# Why pad resistance barely sees bond voids

## Statement

A metal column of conductivity $\sigma$, cross-section $A$ and length $L$ carries current across a bonded plane. The plane contains sparse, flat, insulating disc voids of equal radius $a$, which cover the fraction $f$ of its area. To leading order in weak interaction between the voids, the resistance is

$$
R=\frac{L+\ell}{\sigma A},\qquad \ell=\frac{8fa}{3\pi}.
$$

The voids act like an extra length $\ell$ of the same metal. The relative rise in resistance is

$$
\frac{\Delta R}{R_0}=\frac{\ell}{L}=f\,\frac{8}{3\pi}\,\frac{a}{L},\qquad R_0=\frac{L}{\sigma A}.
$$

Since $8/(3\pi)<1$, this rise is smaller than the covered fraction $f$ whenever $a<L$, and it is smaller by the further factor $a/L$.

## Premises and conventions

1. The void radius is much larger than the electron mean free path. Conduction is steady and ohmic down to the scale of the void: $\mathbf J=-\sigma\nabla\varphi$, with one isotropic, uniform $\sigma$ on both sides of the bond. Charge conservation then gives $\nabla^2\varphi=0$ in the metal.
2. The bond lies at $z=0$. The ends of the column lie at $z=-L_1$ and $z=L_2$, with $L_1+L_2=L$. They are equipotentials with $\varphi=V$ and $\varphi=0$, so the current $I$ flows towards positive $z$.
3. The side walls are parallel to $z$ and insulating.
4. Each void is a disc of zero thickness through which no current passes. Outside the voids the bond has no resistance of its own.
5. The potential is bounded, and near a void rim its gradient grows no faster than the inverse square root of the distance to the rim.
6. The voids are far apart, and far from the side walls and ends, compared with $a$. The potential jump across each void is therefore replaced by that of a single void in unbounded metal with the uniform far field $E_0=I/(\sigma A)$.

The number of voids is $N$, so $f=N\pi a^2/A$. Distance from the axis of a void is $r$.

## Proof

### Step 1. The extra voltage is an integral over the voids

Both $\varphi$ and the function $z$ satisfy Laplace's equation in the metal. Green's second identity, with the normal $n$ pointing out of the metal, gives

$$
\oint\left(\varphi\,\frac{\partial z}{\partial n}-z\,\frac{\partial\varphi}{\partial n}\right)dS=0 .
$$

The parts of the surface contribute as follows.

- **End at $z=L_2$.** Here $\varphi=0$, and $\int\partial_z\varphi\,dS=-I/\sigma$. The contribution is $L_2I/\sigma$.
- **End at $z=-L_1$.** Here $\varphi=V$, $\partial z/\partial n=-1$ and $\partial\varphi/\partial n=-\partial_z\varphi$. The contribution is $-VA+L_1I/\sigma$.
- **Side walls.** Both normal derivatives vanish, and so does the contribution.
- **Void faces.** The normal derivative of $\varphi$ vanishes. The outward normal points towards negative $z$ on the upper face and towards positive $z$ on the lower face. The contribution is $\int s\,dS$, where $s=\varphi(0^-)-\varphi(0^+)$ is the potential drop across the void.
- **Void rims.** A tube of radius $\varepsilon$ around a rim has an area proportional to $\varepsilon$. On it $\varphi$ is bounded, and $z\,\partial\varphi/\partial n$ is at most of order $\varepsilon^{1/2}$. The contribution vanishes as $\varepsilon\to0$.

The sum is zero, hence

$$
V=\frac{IL}{\sigma A}+\frac1A\sum_{\text{voids}}\int s\,dS .
$$

The first term is the voltage of the column without voids. The second is the extra voltage $\Delta V$. It remains to find $s$.

### Step 2. Coordinates that fit a disc

For a single void centred at the origin, let

$$
z=a\mu\zeta,\qquad r=a\sqrt{(1+\zeta^2)(1-\mu^2)},\qquad \zeta\ge0,\quad -1\le\mu\le1 .
$$

The surface $\zeta=0$ is the disc, with $\mu=+\sqrt{1-r^2/a^2}$ on its upper face and $\mu=-\sqrt{1-r^2/a^2}$ on its lower face. The coordinates are orthogonal, with scale factors

$$
h_\zeta^2=a^2\frac{\zeta^2+\mu^2}{1+\zeta^2},\qquad
h_\mu^2=a^2\frac{\zeta^2+\mu^2}{1-\mu^2},\qquad
h_\theta=r,
$$

where $\theta$ is the azimuth. Because $h_\mu h_\theta/h_\zeta=a(1+\zeta^2)$ and $h_\zeta h_\theta/h_\mu=a(1-\mu^2)$, Laplace's equation for a potential independent of $\theta$ reads

$$
\frac{\partial}{\partial\zeta}\left[(1+\zeta^2)\frac{\partial\varphi}{\partial\zeta}\right]+\frac{\partial}{\partial\mu}\left[(1-\mu^2)\frac{\partial\varphi}{\partial\mu}\right]=0 .
$$

### Step 3. The potential around one void

The uniform field has the potential $-E_0z=-E_0a\mu\zeta$. This suggests the form $\varphi=\mu\,g(\zeta)$. The $\mu$ term then gives $-2\mu g$, and $g$ must satisfy

$$
\left[(1+\zeta^2)g'\right]'=2g .
$$

One solution is $g=\zeta$. A second is

$$
q(\zeta)=1-\zeta\,\operatorname{arccot}\zeta,\qquad \operatorname{arccot}\zeta=\frac{\pi}{2}-\arctan\zeta .
$$

To verify it, differentiate once and multiply by $1+\zeta^2$:

$$
(1+\zeta^2)q'=\zeta-(1+\zeta^2)\operatorname{arccot}\zeta .
$$

The derivative of the right-hand side is $1-2\zeta\operatorname{arccot}\zeta+1=2q$, as required.

At large $\zeta$, the expansion $\operatorname{arccot}\zeta=1/\zeta-1/(3\zeta^3)+\dots$ gives $q\to1/(3\zeta^2)$. The second solution therefore decays and leaves the far field unchanged. Write

$$
\varphi=-E_0a\mu\zeta+C\mu\,q(\zeta).
$$

No current crosses the disc, so $\partial\varphi/\partial\zeta=0$ at $\zeta=0$. With $q'(0)=-\pi/2$ this condition is $-E_0a-C\pi/2=0$, and $C=-2E_0a/\pi$. Thus

$$
\varphi=-E_0a\mu\left[\zeta+\frac{2}{\pi}\left(1-\zeta\operatorname{arccot}\zeta\right)\right].
$$

This solution is unique under the stated premises. The difference $w$ of two solutions that vanishes at infinity is harmonic and has zero normal derivative on the disc. It falls at least as fast as $1/\rho$, where $\rho$ is the distance from the void centre, and its gradient at least as fast as $1/\rho^2$. The surface term in $\int|\nabla w|^2dV=\oint w\,\partial_nw\,dS$ then vanishes on a large sphere, and the rim and disc terms vanish too. Hence $\nabla w=0$ and $w=0$.

### Step 4. The jump and its integral

On the disc $\zeta=0$, so $\varphi=-2E_0a\mu/\pi$. Inserting the two signs of $\mu$ gives the drop

$$
s(r)=\frac{4E_0}{\pi}\sqrt{a^2-r^2}.
$$

Its integral over the disc is

$$
\int s\,dS=\frac{4E_0}{\pi}\int_0^a2\pi r\sqrt{a^2-r^2}\,dr
=8E_0\,\frac{a^3}{3}=\frac{8}{3}E_0a^3 .
$$

### Step 5. The extra length

By premise 6, each of the $N$ voids contributes this integral. Step 1 gives

$$
\Delta V=\frac{N}{A}\,\frac{8}{3}E_0a^3,\qquad E_0=\frac{I}{\sigma A}.
$$

Division by $I$ and the substitution $N/A=f/(\pi a^2)$ give

$$
\Delta R=\frac{1}{\sigma A}\,\frac{f}{\pi a^2}\,\frac{8a^3}{3}
=\frac{1}{\sigma A}\,\frac{8fa}{3\pi}=\frac{\ell}{\sigma A}.
$$

This proves the statement. $\blacksquare$

## Check from the far field

For $\rho\gg a$, one has $\zeta\to\rho/a$ and $\mu\to z/\rho$. The disturbance caused by one void becomes

$$
\psi\to-\frac{2E_0a^3}{3\pi}\,\frac{z}{\rho^3}.
$$

The integral of $z/\rho^3$ over a plane at constant $z>0$ is $2\pi$, and over one at $z<0$ it is $-2\pi$. The integral of $\psi$ is thus $-\frac43E_0a^3$ far above the void and $+\frac43E_0a^3$ far below it. The drop between the two planes is $\frac83E_0a^3$, the value found from the void faces.

## What weak interaction requires

In the bonded plane, at distance $d\gg a$ from a void, the far-field form changes the normal field by

$$
\frac{\delta E}{E_0}=\frac{2}{3\pi}\left(\frac{a}{d}\right)^3 .
$$

The sign is positive: current diverted by one void adds to the current approaching its neighbours. On a square grid of spacing $b$, the coverage is $f=\pi a^2/b^2$, so $b=a\sqrt{\pi/f}$. A nearest neighbour then contributes

$$
\frac{\delta E}{E_0}=\frac{2}{3\pi}\left(\frac{f}{\pi}\right)^{3/2}.
$$

The number of grid points in a ring of fixed width grows in proportion to $d$, while each contribution falls as $1/d^3$. The sum over all neighbours converges and scales as $f^{3/2}$. It vanishes as $f\to0$, which is the limit used in premise 6.

## Consequences

**Unequal voids.** If the radii are $a_i$, Step 5 gives

$$
\ell=\frac{8}{3A}\sum_i a_i^3 .
$$

The covered area depends on the sum of squares, but the resistance depends on the sum of cubes.

**Merging at fixed coverage.** If groups of $m$ equal voids are replaced by single discs of the same total area, the radius becomes $\sqrt m\,a$. The extra length grows by the factor $\sqrt m$ while $f$ stays the same, provided the larger discs still satisfy premise 6.

**Lost area at the bond and along the column.** Removing the fraction $f$ of the cross-section along the whole length would raise the resistance by the fraction $f/(1-f)$. Voids confined to one plane raise it by $8fa/(3\pi L)$, because the current spreads again behind each disc and the field disturbance falls as $(a/\rho)^3$.

## Numerical illustration: bonded metal pads

Two pads of a model metal are joined face to face. The metal has an assumed electron mean free path of 40 nm. Voids of radius $a=$ 3000 nm cover 5 percent of the bond. The mean free path is less than a fiftieth of this radius, and conduction around the voids is taken as ohmic. Each pad has an assumed thickness of 100000 nm, so $L=$ 2.00 × 10⁵ nm. The pads are treated as a model column under the premises above, with the voids on a square grid. The conductivity cancels from the relative rise, so no value for it is needed.

The extra length is

$$
\ell=\frac{8fa}{3\pi}=127\ \text{nm}.
$$

| Quantity | Value |
|---|---|
| Void spacing $b$ | 2.38 × 10⁴ nm |
| Field change from one nearest neighbour, $\delta E/E_0$ | 0.0426 percent |
| Rise in resistance, $\ell/L$ | 0.0637 percent |
| Rise if the same area fraction were missing along the whole length, $f/(1-f)$ | 5.26 percent |

In this model the voids raise the pad resistance by less than one part in a thousand, although they cover 5 percent of the bond. The same loss of area along the whole column would have an effect 83 times as large.

Pad thickness varies along the horizontal axis of the plot, which shows both rises in resistance for a fixed void radius of 3000 nm and a fixed coverage of 5 percent. The rise caused by the bond voids falls in inverse proportion to the thickness, because the extra length $\ell$ stays the same while $L$ grows. The rise for area missing along the whole column does not depend on the thickness.

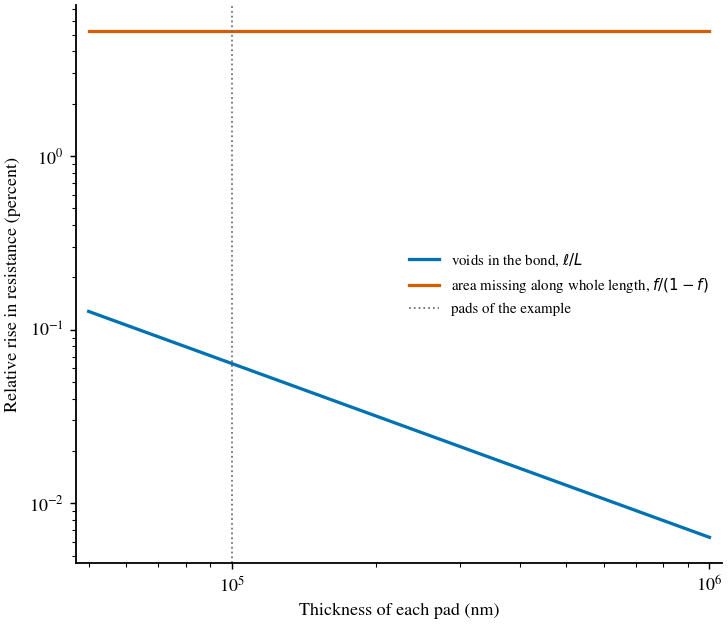

